Reflected power from a plasma impedance change at end point

1. Question and premises

I feed a plasma electrode through a matching network, tune the network while a film is being etched, and then freeze it. When the film clears, I suppose that the load impedance changes from Z to Z + ΔZ. I want the reflected wave that this change produces at the supply side of the network, both as a complex number and as a power.

My premises are these.

(a) I work at one angular frequency ω, which stays fixed. A real voltage is Re[V exp(iωt)], with V a complex peak amplitude, and currents are written the same way. With this sign an inductance L has impedance +iωL.

(b) The load is described by the ratio of its voltage to its current at ω. Before end point the ratio is Z = R + iX. After end point it is Z + ΔZ, with ΔZ = ΔR + iΔX and R + ΔR > 0. The plasma may be nonlinear: ΔZ is the difference between the ratios in the two steady states, whatever caused it.

(c) The network is linear, time-invariant and lossless. Port 1 faces the supply and port 2 faces the load. I count I₁ as flowing into the network and I₂ as flowing out of it into the load, and I assume that the port quantities are related by

V₁ = A V₂ + B I₂,  I₁ = C V₂ + D I₂,   (1)

with complex constants A, B, C, D that do not change at end point. Linearity and time invariance let me use (1) at ω separately from any harmonics.

(d) Reflection is measured at port 1 against a real reference resistance R₀ > 0. "Matched" means that the reflected wave at port 1 is zero when the load is Z.

2. Waves and powers at port 1

I split the port quantities into a forward and a reflected voltage:

V₁ = V_f + V_r,  R₀ I₁ = V_f − V_r.   (2)

Adding and subtracting these gives

2V_f = V₁ + R₀I₁,  2V_r = V₁ − R₀I₁.   (3)

The average over a cycle of two cosines with phase difference φ is ½ cos φ, so the mean power entering port 1 is P₁ = ½ Re(V₁I₁*). Inserting (2),

P₁ = Re[(V_f + V_r)(V_f* − V_r*)]/(2R₀) = (|V_f|² − |V_r|²)/(2R₀).   (4)

The cross terms V_rV_f* − V_fV_r* have dropped out because they are a number minus its own conjugate, which is imaginary. I therefore identify the forward power P_f = |V_f|²/(2R₀) and the reflected power P_r = |V_r|²/(2R₀). With the reflection coefficient Γ = V_r/V_f, the reflected fraction is

ρ = P_r/P_f = |Γ|².   (5)

By (3), Γ is fixed by the ratio of V₁ to I₁, and hence by the network and the load. The internal impedance of the supply does not enter.

3. What losslessness says about the network

Let ζ be any load impedance at port 2, so that V₂ = ζI₂. From (1) and (3),

2V_r = N(ζ) I₂,  N(ζ) = pζ + n,  p = A − R₀C,  n = B − R₀D,
2V_f = M(ζ) I₂,  M(ζ) = qζ + m,  q = A + R₀C,  m = B + R₀D.   (6)

A lossless network passes on all the power it receives, so P₁ = ½ Re(V₂I₂*) = ½|I₂|² Re ζ. Equation (4) gives the same power as |I₂|²(|M|² − |N|²)/(8R₀). Equating the two,

|M(ζ)|² − |N(ζ)|² = 4R₀ Re ζ.   (7)

This holds for every ζ with Re ζ > 0. Both sides are polynomials in Re ζ and Im ζ, so their coefficients must agree.

Now I use the match. It says N(Z) = 0, hence n = −pZ and

N(ζ) = p(ζ − Z).   (8)

I expand the two squares:

|M|² = |q|²|ζ|² + 2Re(q m*ζ) + |m|²,
|N|² = |p|²|ζ|² − 2|p|² Re(Z*ζ) + |p|²|Z|².

Comparing coefficients in (7) gives three conditions:

quadratic terms: |q|² = |p|², and I call this common value Q;
linear terms: q m* + QZ* = 2R₀;
constant terms: |m|² = Q|Z|².

Q cannot vanish, because p = q = 0 would turn the linear condition into 0 = 2R₀. I may therefore define k = m/q. Then q m* = Qk*, and the last two conditions become, after conjugating the first of them,

k + Z = 2R₀/Q,  |k| = |Z|.   (9)

The right side of the first relation is real and positive. Its imaginary part gives Im k = −X. With |k| = |Z| this leaves Re k = R or Re k = −R. The choice −R would make k + Z = 0, which contradicts (9). So

k = R − iX = Z*,  Q = R₀/R.   (10)

The second result also shows that a match requires R > 0.

The number k has a direct meaning. If I switch off the supply and terminate port 1 in R₀, no forward wave enters, so V₁ + R₀I₁ = 0. By (6) this is qV₂ + mI₂ = 0. The current entering the network at port 2 is −I₂, so the impedance seen looking back from the load is V₂/(−I₂) = m/q = k = Z*. The absence of reflection at port 1 is thus the same thing as a conjugate match at port 2.

4. The reflection coefficient after the change

From (10), M(ζ) = q(ζ + Z*). I set ζ = Z + ΔZ in (8) and in this expression:

N = pΔZ,  M = q(Z + Z* + ΔZ) = q(2R + ΔZ).

The denominator is nonzero, since q ≠ 0 and the real part of 2R + ΔZ is R + (R + ΔR) > 0. Dividing,

Γ = exp(iψ) ΔZ/(2R + ΔZ),  exp(iψ) = p/q.   (11)

The prefactor has modulus one because |p| = |q|. The internal design of the network enters Γ through the single angle ψ, and this angle disappears from the power:

ρ = |ΔZ|²/|2R + ΔZ|² = (ΔR² + ΔX²)/[(2R + ΔR)² + ΔX²].   (12)

This is the result I was after. It holds for finite ΔZ under premises (a) to (d). The original reactance X has cancelled, because the frozen network still presents −X to the load. The scale against which ΔZ counts is therefore 2R and not |Z|.

5. Check through the power in the load

I can reach the same fraction from the other side by calculating what the load absorbs. From 2V_f = q(2R + ΔZ)I₂ and |q|² = R₀/R,

|I₂|² = 4R|V_f|²/(R₀|2R + ΔZ|²).

The load power is P_L = ½|I₂|²(R + ΔR). With |V_f|² = 2R₀P_f this becomes

P_L/P_f = 4R(R + ΔR)/|2R + ΔZ|².   (13)

Subtracting from one, the numerator is

|2R + ΔZ|² − 4R(R + ΔR) = 4R² + 4RΔR + |ΔZ|² − 4R² − 4RΔR = |ΔZ|²,

which restores (12). The forward power is fully accounted for by the reflected wave and the load.

6. Small changes: a linear amplitude and a quadratic power

I introduce the dimensionless change z = ΔZ/(2R). Then (11) and (12) read

Γ = exp(iψ) z/(1 + z),  ρ = |z|²/|1 + z|².   (14)

For |z| < 1 the geometric series gives z/(1 + z) = z − z² + …, so to lowest order

Γ ≈ exp(iψ) ΔZ/(2R),  ρ ≈ |ΔZ|²/(4R²).   (15)

The complex reflection coefficient is linear in ΔZ to first order, and the reflected power starts at second order.

The errors of (15) follow in closed form. For the amplitude, z − z/(1 + z) = z·z/(1 + z), so the linear estimate differs from Γ by zΓ. Its relative error has modulus |z|. For the power, the ratio of the estimate to the full fraction is

|1 + z|² = 1 + ΔR/R + |ΔZ|²/(4R²).   (16)

The first correction comes from the resistance change. The quadratic estimate is too large when ΔR ≥ 0 and ΔZ ≠ 0.

The four curves leave the origin together and spread apart as the change grows. They show the reflected fraction ρ against |ΔZ|/(2R) for an exact match before end point: the quadratic estimate from (15), and the full result (14) for a purely resistive decrease, a purely reactive change and a purely resistive increase. The full fraction lies above the estimate for the resistive decrease and below it in the other two cases.

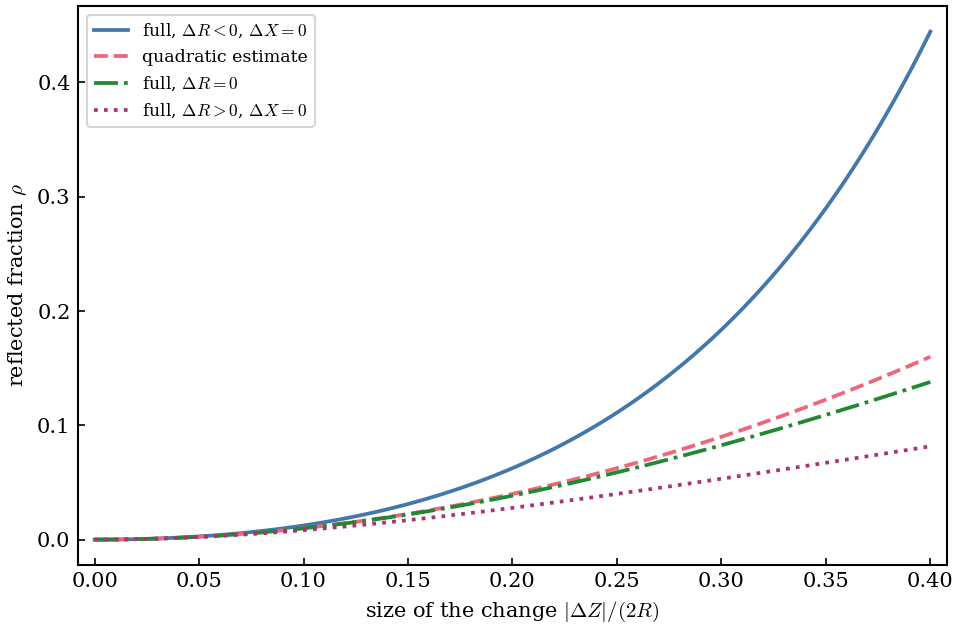

Two consequences matter for an end-point signal. First, in (15) the power is the same for ΔZ and −ΔZ, and the same for a resistive and a reactive change of equal modulus. At this order it reports the size of the change and not its direction. Second, the complex Γ keeps the direction. If I know ψ and R, I form w = exp(−iψ)Γ and solve w(2R + ΔZ) = ΔZ for the change:

ΔZ = 2R w/(1 − w).   (17)

The division is allowed, since w = 1 would require 2R = 0.

7. What a residual mismatch does

The quadratic law depends on the match being complete before end point. Suppose instead that the network is matched to Z = R + iX, while the load before end point is Z + E, with a fixed error E and R + Re E > 0. The end point then moves the load to Z + E + ΔZ. Nothing in the derivation of (11) changes except that the total departure from match is now E + ΔZ.

I write g(u) = u/(2R + u), so that ρ = |g(E + ΔZ)|². Its derivative is g′(u) = 2R/(2R + u)². To first order in ΔZ, the change of the reflected fraction is 2Re[g(E)* g′(E)ΔZ], or

δρ ≈ (4R/|2R + E|²) Re[E*ΔZ/(2R + E)].   (18)

In the last step I used (2R + E)*(2R + E)² = |2R + E|²(2R + E). For |E| much smaller than 2R this becomes

δρ ≈ Re(E*ΔZ)/(2R²).   (19)

With E ≠ 0 the power therefore has a term linear in ΔZ. Its sign depends on the relative direction of E and ΔZ in the complex plane, so the reflected power can fall as well as rise at end point. With E = 0 the linear term vanishes and (12) takes over.

8. Numerical illustration: a 2 MHz bias supply

The load before end point has R = 40 Ω and X = −400 Ω. The end point changes it by ΔR = 2 Ω and ΔX = −5 Ω. I assume a reference resistance R₀ = 50 Ω and a forward power of 500 W for this model system.

To have a definite network, I assume a shunt susceptance s across port 1, followed by a series reactance x towards the load. The series element brings the load to R + iq₀, with q₀ = X + x. The input admittance is then

is + 1/(R + iq₀) = is + (R − iq₀)/(R² + q₀²).

It must equal 1/R₀. The real part requires R² + q₀² = RR₀, which has real nonzero solutions because R < R₀ here. I take the positive root:

q₀ = √[R(R₀ − R)],  s = q₀/(RR₀),  x = q₀ − X.

This gives q₀ = 20 Ω and x = 420 Ω. At the supply frequency the series element is an inductance x/ω = 33.4 µH, and the shunt element is a capacitance s/ω = 796 pF.

For this network A = 1 and C = is, so p/q = (1 − isR₀)/(1 + isR₀) and ψ = −2 arctan(sR₀) = −53.1°.

Now I freeze both elements and insert the impedance change. Equation (11) gives

Re Γ = −0.0306,  Im Γ = −0.0580,  |Γ| = 0.0656.

The reflected fraction from (12) is

ρ = 0.430 %.

Of the assumed forward power, 2.15 W is reflected and 497.9 W reaches the load. The small-change formula in (15) gives 0.453 %, which is larger than the full fraction by 5.45 % of its value, in accordance with (16).

The relevant size of the change is |ΔZ|/(2R) = 6.73 %, while |ΔZ|/|Z| is 1.34 %. The large reactance of the load makes the second ratio small without weakening the signal.

To see the two laws side by side, I halve ΔZ. The modulus |Γ| falls to 0.507 of its former value, and the reflected fraction falls to 0.257 of its former value. The factors one half and one quarter are the first-order predictions for the amplitude and the power. For the full change, the end point appears as a reflected power of 2.15 W and as a complex reflection coefficient of modulus 0.0656, from which (17) returns ΔR = 2 Ω and ΔX = −5 Ω.